Gate oxides are stressed at 9 and 11 MV/cm until they break down. A straight line through the mean log lifetimes, $\ln t$, at the two fields is then extended to 5 MV/cm, the field of use. Let $w_L$ and $w_H$ be the lengths of the blue and salmon arrows in panel (a): the size of the shift in the prediction when the low-field or high-field mean is wrong by 1.

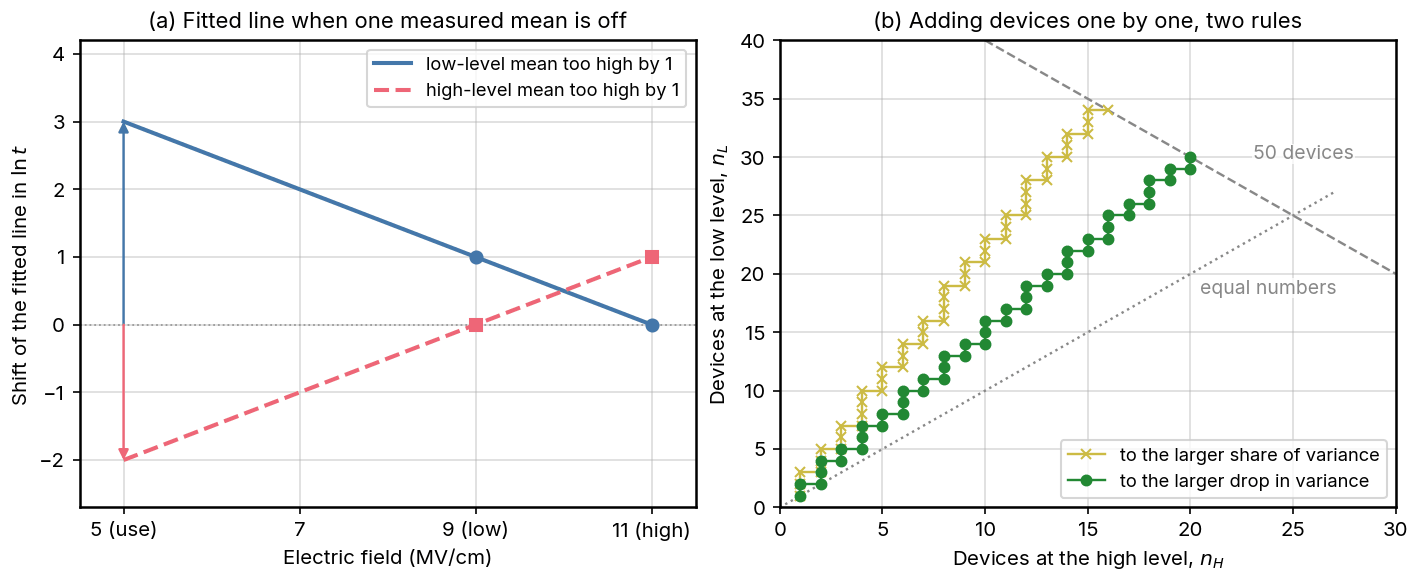

**Claim.** For large samples, the best ratio of device numbers, $n_L/n_H$, equals the ratio of arrow lengths, $w_L/w_H$.

**Proof.** Assume independent lifetimes, with the same variance $\sigma^2$ of $\ln t$ at both fields. The prediction then has variance

$$V=\sigma^2\left(\frac{w_L^2}{n_L}+\frac{w_H^2}{n_H}\right).$$

One more device at level $i$ lowers $V$ by

$$\sigma^2w_i^2\left(\frac1{n_i}-\frac1{n_i+1}\right)=\frac{\sigma^2w_i^2}{n_i(n_i+1)}.$$

At each level these drops shrink as devices are added. Starting from one device each and always taking the larger drop therefore collects the largest drops available, so $V$ is minimal at every total. The next drops at the two levels stay nearly balanced, which for large numbers means $w_L/n_L=w_H/n_H$. ∎

**Test.** Divide the blue arrow's length by the salmon one's. Then follow the green staircase in panel (b) to the dashed line and divide its height there by its horizontal position. A ratio of shifts in $\ln t$ and a ratio of device counts give the same number, 1.5.

The yellow staircase provides a second test. It sends each device to the level with the larger share of variance, $w_i^2/n_i$. Balancing the shares gives $n_L/n_H=(w_L/w_H)^2$, so yellow should climb with the *square* of the green slope, 2.25. Its last two crosses, at $34/15=2.27$ and $34/16=2.13$, enclose that value. The next device belongs where it removes most variance, which need not be where most variance remains.